Dear colleague,

The resistance of a cross-bridge Kelvin resistor does not fall to zero with the contact resistivity: the overlap of the conducting layer around the window leaves a floor. For your Ti/Pt/Au contacts on a p⁺ GaAs base layer I first go through an estimate of that floor which is **wrong**, because it assumes that the floor is linear in the overlap. I then show how the estimate gives itself away, point to the faulty line, derive the floor, which is quadratic in the overlap, and put numbers on the difference.

## The structure and its scaling

I treat the base layer as a two-dimensional sheet of uniform sheet resistance $R_s$, the same under the metal as beside it. The sheet is patterned into an L with insulating edges. Its corner is the square $0<x<W$, $0<y<W$. The current arm (arm 1) continues this square towards negative $x$, and the voltage tap (arm 2) continues it towards negative $y$. Both arms have width $W$ and are long compared with $W$. The inner corner of the L is the origin.

The contact window is a square of side $a$, centred in the corner square, with an overlap $\delta$ of the sheet on each side. I write

$$W=a+2\delta,\qquad \varepsilon=\frac{\delta}{W}.$$

The metal stack is an equipotential at $V=0$, and the interface is ohmic with a uniform specific contact resistivity $\rho_c$. A current $I$ enters through arm 1 and leaves through the metal. The tap draws no net current, and the Kelvin resistance $R_k$ is the potential far down the tap divided by $I$.

For numbers I take $a$ = 4 µm and $\delta$ = 0.5 µm, so that $W$ = 5.0 µm and $\varepsilon$ = 0.10, with an assumed sheet resistance of 250 Ω per square. The resulting values belong to this model; they are not measured properties of GaAs or of the metal stack.

The sheet current density is $\mathbf K=-\nabla V/R_s$, and under the window a current $V/\rho_c$ per unit area leaves for the metal. Conservation of current gives

$$\nabla^2V=\chi\,\frac{V}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c}{R_s}},\tag{1}$$

where $\chi$ is 1 in the window and 0 outside, and $L_T$ is the transfer length. Measure lengths in units of $a$ and put $V=R_sI\,U$. The equation becomes $\nabla^2U=(a/L_T)^2\chi U$, the flux fed into arm 1 becomes unity, and the shape of all boundaries is fixed by $\delta/a$. No other parameter remains, so

$$\frac{R_k}{R_s}=F\!\left(\frac{a}{L_T},\frac{\delta}{a}\right).\tag{2}$$

Now let $\rho_c$ tend to zero. Where a sheet current $K_n$ crosses a straight edge of the window, equation (1) gives, at a depth $n$ inside it,

$$V=R_sL_TK_n\,e^{-n/L_T}.\tag{3}$$

This vanishes with $L_T$, and the window becomes a grounded electrode. The first argument of $F$ drops out. Since $\delta/a$ and $\varepsilon$ determine each other, the limiting resistance has the form

$$R_{k0}=R_s\,f(\varepsilon).\tag{4}$$

This limit is a floor in the strict sense. By the maximum principle $V\ge0$. If $L_T$ is raised to $L_T'$ at fixed $R_s$ and $I$, the change $w$ of the potential carries no feed current and obeys

$$\nabla^2w-\frac{\chi w}{L_T'^2}=\chi V\left(\frac1{L_T'^2}-\frac1{L_T^2}\right)\le0,$$

so the same principle gives $w\ge0$. No reading of this structure lies below $R_{k0}$. What remains is to find $f$.

## The wrong attempt

**The following argument is wrong, and so is its result.**

Without overlap the grounded window fills the corner square and cuts the tap off from the current arm. The tap then reads zero:

$$f(0)=0.\tag{W1}$$

An overlap puts an extra piece of sheet in the path of the current, and the resistance of a piece of sheet is proportional to its length. Assume therefore that the floor is linear in the overlap, with a nonzero constant $k$:

$$f(\varepsilon)=k\,\varepsilon.\tag{W2}$$

To fix $k$, count squares. Between the mouth of the current arm at $x=0$ and the front edge of the window at $x=\delta$ lies a strip of length $\delta$ and width $W$. It contains $\delta/W$ squares, so $k=1$ and

$$R_{k0}^{\text{wrong}}=R_s\,\frac{\delta}{W}.\tag{W3}$$

For your structure this gives 25 Ω. If a reading is converted to an apparent contact resistivity $\rho_{\text{app}}=R_ka^2$, a perfect contact would appear to have 4.00 × 10⁻⁶ Ω cm². Formula (W3) has the right dimension, agrees with the scaling law (2) and vanishes without overlap, so none of these three checks exposes it.

## The symptom: the supposed floor lies above a ceiling

The dissipated power puts an upper bound on $R_{k0}$, and the bound can be found without solving for the potential.

Allow currents $I_1$ and $I_2$ to enter through both arms, and let $V_1$ and $V_2$ be the mean potentials across their mouths, at $x=0$ and $y=0$ respectively. By linearity $V_i=\sum_jR_{ij}I_j$, and the mirror symmetry $x\leftrightarrow y$ gives $R_{11}=R_{22}$ and $R_{12}=R_{21}$.

The mean potential across arm $i$ rises with distance from the mouth at the rate $R_sI_i/W$. In a tap without net current it is therefore constant, while the transverse variations die out along the arm. The voltmeter reads

$$V_2=\frac1W\int_0^WV(x,0)\,dx,\tag{5}$$

and with the window grounded $R_{k0}=R_{21}$.

Cut both arms at a length $\ell\gg W$ and feed their ends uniformly. The dissipated power is

$$P=\sum_{i,j}R_{ij}I_iI_j+\frac{R_s\ell}{W}\left(I_1^2+I_2^2\right).\tag{6}$$

Two variational principles of ohmic conduction bracket it. Dirichlet's principle says that, for any continuous trial potential $v$ that vanishes on the window and has mean values $\bar v_i$ at the arm ends,

$$P\ge2\sum_iI_i\bar v_i-\frac1{R_s}\int|\nabla v|^2\,dA.$$

Thomson's principle says that $P\le R_s\int|\mathbf K|^2dA$ for any trial current that has the prescribed feed, is free of divergence, crosses no insulating edge and ends on the window.

**A lower bound on $R_{11}$.** Take $I_1=I$ and $I_2=0$, and put $E=R_sI/W$. Choose $v=E(\delta-x)$ in the current arm and in the part $x<\delta$ of the corner square. Continue it into the tap as $v=E(\delta-x+y)$ on the triangle $0<x<\delta$, $x-\delta<y<0$, and put $v=0$ elsewhere.

The first region contributes $E^2W(\ell+\delta)$ to the integral. The triangle has area $\delta^2/2$ and $|\nabla v|^2=2E^2$, so it contributes $E^2\delta^2$. With $\bar v_1=E(\ell+\delta)$, the terms in $\ell$ cancel against those of (6) and leave

$$R_{11}\ge R_s\left(\varepsilon-\varepsilon^2\right).\tag{7}$$

**Upper bounds.** Let $\delta\le a$ and $K_0=I/W$. Build a trial current $\mathbf K_1$ that flows uniformly along $x$, with density $K_0$, from the end of arm 1 to the line $x=\delta$. There its middle part enters the window.

The two side bands, each of width $\delta$, go on into the squares with $\delta<x<2\delta$ on either side of the window. Divide each square by the diagonal that starts at the window's corner. In the first triangle the current continues along $x$; in the second it flows straight into the window with the same density $K_0$. The normal component is continuous across the diagonal, so the flow is admissible, and

$$\int|\mathbf K_1|^2dA=K_0^2\left[W(\ell+\delta)+2\delta^2\right].$$

Let $\mathbf K_2$ be the mirror image of this flow, fed through arm 2. Where both flows are present they are perpendicular, except in two triangles next to the window corner $(\delta,\delta)$. There they are parallel, and each triangle has area $\delta^2/2$. Hence $\int\mathbf K_1\cdot\mathbf K_2\,dA=K_0^2\delta^2$. Thomson's principle, applied first to $\mathbf K_1$ and then to $\mathbf K_1+\mathbf K_2$, gives

$$R_{11}\le R_s\left(\varepsilon+2\varepsilon^2\right),\qquad R_{11}+R_{21}\le R_s\left(\varepsilon+3\varepsilon^2\right).\tag{8}$$

Subtract (7) from the second inequality. The terms linear in $\varepsilon$ cancel:

$$R_{k0}\le4R_s\left(\frac{\delta}{W}\right)^2\qquad(\delta\le a).\tag{9}$$

Formula (W3) violates this ceiling whenever $\varepsilon<1/4$. In your structure the ceiling is 10 Ω, against the claimed floor of 25 Ω. A contact good enough to approach the true floor would read less than the supposed minimum, and subtracting (W3) from the reading would leave you with a negative contact resistance.

A series of windows at fixed overlap shows the same conflict. By (9), the apparent resistivity of a perfect contact stays below $4R_s\delta^2$ however large the window is. Formula (W3) makes it $R_s\delta a^2/W$, which grows without limit as $a$ increases.

## The faulty line

The fault is in (W2). Line (W1) is true, but a function that vanishes at the origin need not have a slope there. Inequality (9) shows that $f(\varepsilon)/\varepsilon$ tends to zero, so no positive value of $k$ can repair the attempt.

The count of squares gives the right leading term of a different quantity. Inequalities (7) and (8) confine $R_{11}$ to $R_s\varepsilon+O(\varepsilon^2)$. The strip in front of the window thus does raise the mouth of the *current arm* by $R_sI\delta/W$ at leading order. Assuming linearity amounted to handing that whole voltage to the tap, which is to put $R_{11}$ in the place of $R_{21}$.

The tap instead reads the average (5) over its own mouth. Of that mouth a length $\delta$ adjoins the strip, and the remainder runs alongside and past the grounded window. A potential of order $R_sI\varepsilon$ over a fraction $\varepsilon$ of the mouth contributes in order $R_sI\varepsilon^2$. To establish that this order is really present, and to find its coefficient, we need the potential itself.

## The mended derivation

Between the window and the outer walls $x=W$ and $y=W$ run two channels of width $\delta$ and length $a$, which meet at the far corner. Each has one grounded side and one insulating side. With $\eta$ the distance from the window and $\sigma$ the distance along the channel, the most slowly decaying solution of Laplace's equation there is

$$\sin\frac{\pi\eta}{2\delta}\;\exp\left(-\frac{\pi\sigma}{2\delta}\right).$$

At the far corner it has fallen by the factor $e^{-\pi a/2\delta}$, which vanishes faster than any power of $\varepsilon$. I take this factor to be small and replace the joined channels by two unconnected straight channels of infinite length. The sheet is then a simply connected polygon, the image of the upper half of a complex $t$ plane under a Schwarz–Christoffel map $z(t)$, with $z=x+iy$.

Choose the map so that the mirror symmetry becomes reflection in the unit circle. With two numbers $p$ and $q$ between 0 and 1, the vertices are then placed as follows.

| Vertex | $t$ | Interior angle |
|---|---|---|
| End of the current arm | $-1/p$ | $0$ |
| Inner corner $(0,0)$ | $-1$ | $3\pi/2$ |
| End of the tap | $-p$ | $0$ |
| End of the channel along $x=W$ | $0$ | $0$ |
| Window corner $(W-\delta,\delta)$ | $q$ | $3\pi/2$ |
| Window corner $(\delta,\delta)$ | $1$ | $3\pi/2$ |
| Window corner $(\delta,W-\delta)$ | $1/q$ | $3\pi/2$ |
| End of the channel along $y=W$ | $\infty$ | $0$ |

The negative real axis is the insulating boundary, and the positive real axis is the edge of the window. Each angle $3\pi/2$ contributes a square root and each finite $t$ with angle zero a simple pole:

$$\frac{dz}{dt}=\frac{\delta}{\pi}\,\frac{\sqrt{(t^2-1)(t-q)(t-1/q)}}{t\,(t+p)(t+1/p)}.\tag{10}$$

The root is taken positive for large real $t$.

**Fixing the parameters.** The width of the strip that belongs to a pole is $\pi$ times the modulus of the residue. The prefactor in (10) thus gives the channels the width $\delta$. At $t=-p$ the width must be $W$, which with $Q=q+1/q$ means

$$\frac1{\varepsilon^2}=\frac{1+p^2+pQ}{1-p^2}.\tag{11}$$

The unit semicircle $t=e^{i\varphi}$ maps onto the segment of the symmetry line from $(\delta,\delta)$ to the origin, whose length is $\sqrt2\,\delta$. On the semicircle

$$|t^2-1|=2\sin\varphi,\qquad |(t-q)(t-1/q)|=Q-2\cos\varphi,$$

and $|(t+p)(t+1/p)|=D/p$, where $D=1+2p\cos\varphi+p^2$. The length condition is therefore

$$\sqrt2\,\delta=\frac{\delta}{\pi}\int_0^\pi\frac{p\,\sqrt{2\sin\varphi}\,\sqrt{Q-2\cos\varphi}}{D}\,d\varphi.$$

Equation (11) gives $Q-2\cos\varphi=(1-p^2-\varepsilon^2D)/(p\varepsilon^2)$. Inserting this leaves one equation for $p$:

$$\pi\varepsilon=\sqrt p\int_0^\pi\frac{\sqrt{\sin\varphi}\,\sqrt{1-p^2-\varepsilon^2D}}{D}\,d\varphi.\tag{12}$$

**The potential.** The further map $\zeta=\sqrt t$ turns the half-plane into the first quadrant. The real axis is now grounded and the imaginary axis insulating. The current enters at $\zeta=i/\sqrt p$, and the end of the tap lies at $\zeta=i\sqrt p$. Conformal maps preserve both Laplace's equation and the current through a curve, so one image source of opposite sign solves the problem:

$$V=\frac{R_sI}{\pi}\,\ln\left|\frac{\zeta+i/\sqrt p}{\zeta-i/\sqrt p}\right|.$$

This function vanishes on the real axis, has no normal derivative on the imaginary axis, and sends the current $I$ through a small semicircle around the source. At the end of the tap it gives

$$R_{k0}=\frac{R_s}{\pi}\ln\frac{1+p}{1-p}=\frac{2R_s}{\pi}\,\operatorname{artanh}p.\tag{13}$$

For any $\varepsilon>0$, equation (12) excludes $p=0$. The floor therefore does not vanish.

**Small overlap.** For small $\varepsilon$ the root of (12) is of order $\varepsilon^2$, and the integrand is

$$\sqrt{\sin\varphi}\,\left[1-\tfrac12\varepsilon^2-2p\cos\varphi+O(\varepsilon^4)\right].$$

The cosine term integrates to zero. With

$$B=\int_0^\pi\sqrt{\sin\varphi}\,d\varphi=\sqrt\pi\,\frac{\Gamma(3/4)}{\Gamma(5/4)},$$

we obtain $p=(\pi\varepsilon/B)^2\,[1+\varepsilon^2+O(\varepsilon^4)]$. Since $\operatorname{artanh}p=p+O(p^3)$, the floor is

$$\boxed{R_{k0}=c\,R_s\left(\frac{\delta}{W}\right)^2\left[1+\varepsilon^2+O(\varepsilon^4)\right]},\qquad c=\frac{2\pi}{B^2}=\frac{\Gamma(1/4)^4}{16\pi^2}.\tag{14}$$

The last form uses $\Gamma(5/4)=\Gamma(1/4)/4$ and $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$. Numerically $c$ = 1.094, within the ceiling (9). At fixed $W$ and small $\varepsilon$, halving the overlap divides the floor by four, where (W3) divides it by two. The premises of (14) are a uniform two-dimensional sheet, an equipotential metal, a centred square window, two long arms of width $W$, $\delta\ll W$, and the limit $\rho_c\to0$.

**How the floor is approached.** By (3), the potential at a straight edge of the window is $R_sL_TK_n$ and its inward slope is $-R_sK_n$. The outside potential, continued linearly, thus reaches zero at a depth $L_T$. To first order in $L_T$, the contact acts as a grounded window with overlap $\delta+L_T$ and unchanged $W$.

The corners of the window do not alter this order. Near such a corner (10) gives a distance $r\propto|t-t_0|^{3/2}$, where $t_0$ is the corner's value of $t$. The field then varies as $r^{-1/3}$, and a patch of size $L_T$ holds a power proportional to $L_T^{4/3}$. Replacing $\delta$ by $\delta+L_T$ in (14) therefore gives

$$R_k\simeq R_{k0}\left(1+\frac{2L_T}{\delta}\right)\qquad(L_T\ll\delta\ll W).\tag{15}$$

In this range the excess over the floor is proportional to $\sqrt{\rho_c}$, so you should not identify $R_k-R_{k0}$ with $\rho_c/a^2$, even with the correct floor.

## The size of the error in your structure

For the model base layer with $\delta$ = 0.5 µm, equation (12) gives $p$ = 0.0174, and (13) gives a floor of **2.76 Ω**. The leading term of (14) gives 2.74 Ω. The linear formula gave 25 Ω, which is too high by 22.2 Ω, or by a **factor of 9.05**.

By (W3) and (14), this factor is $W/(c\,\delta)$ at leading order, so it grows as the overlap shrinks. The table keeps $a$ = 4 µm and the assumed sheet resistance, and takes the mended floor from (12) and (13).

| $\delta$ (µm) | $\delta/W$ | Wrong floor (W3) (Ω) | Ceiling (9) (Ω) | Mended floor (Ω) | Wrong / mended |
|---|---|---|---|---|---|
| 0.1 | 0.0238 | 5.95 | 0.567 | 0.155 | 38.4 |
| 0.25 | 0.0556 | 13.9 | 3.09 | 0.847 | 16.4 |
| 0.5 | 0.100 | 25 | 10 | 2.76 | 9.05 |
| 1 | 0.167 | 41.7 | 27.8 | 7.82 | 5.33 |

In each row the wrong value lies above the ceiling and the mended value below it. The channel factor $e^{-\pi a/2\delta}$, which the derivation takes to be small, is 0.0019 at the largest overlap.

The test of a supposed floor against the ceiling (9) can be made at every overlap: the plot shows the ceiling and both floors against $\delta$ on logarithmic axes, for $a$ = 4 µm and $R_s$ = 250 Ω per square. The wrong floor (W3) lies above the ceiling until the two meet at the right edge, where $\varepsilon=1/4$. The mended floor stays below the ceiling and runs nearly parallel to it, since both are quadratic in $\varepsilon$ at leading order, so it falls ever further below (W3) as the overlap shrinks.

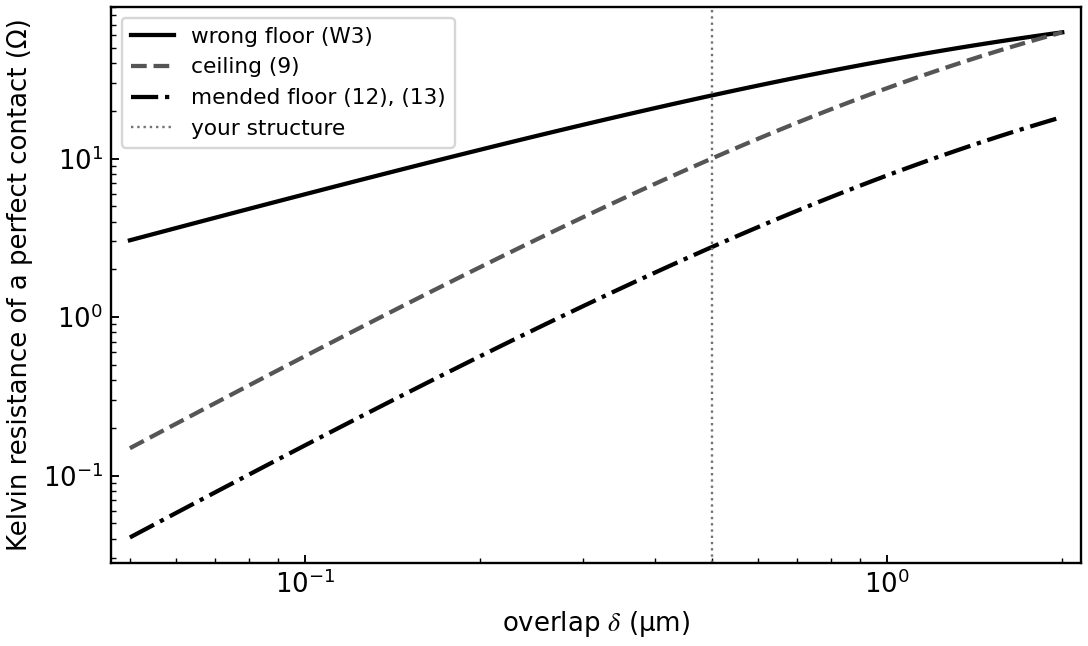

With $\delta$ = 0.5 µm, a perfect contact shows an apparent resistivity $R_{k0}a^2$ of 4.42 × 10⁻⁷ Ω cm², in place of the wrong 4.00 × 10⁻⁶ Ω cm². By (15), for $L_T\ll\delta\ll W$ a reading exceeds the floor by the fraction $2\sqrt{\rho_c/(R_s\delta^2)}$, where in this model $R_s\delta^2$ = 6.25 × 10⁻⁷ Ω cm². Enlarging the window at this overlap takes the apparent resistivity of a perfect contact towards the finite limit $cR_s\delta^2$ = 6.84 × 10⁻⁷ Ω cm².

The error carries over into your mask. Suppose you require that a perfect contact in the 4 µm window should appear as no more than 1.0 × 10⁻⁷ Ω cm². Solve each formula for $\varepsilon$ and use $\delta=a\varepsilon/(1-2\varepsilon)$. The linear formula demands an overlap of at most 10.1 nm. Equation (14) allows 211 nm, which is 21.0 times as much.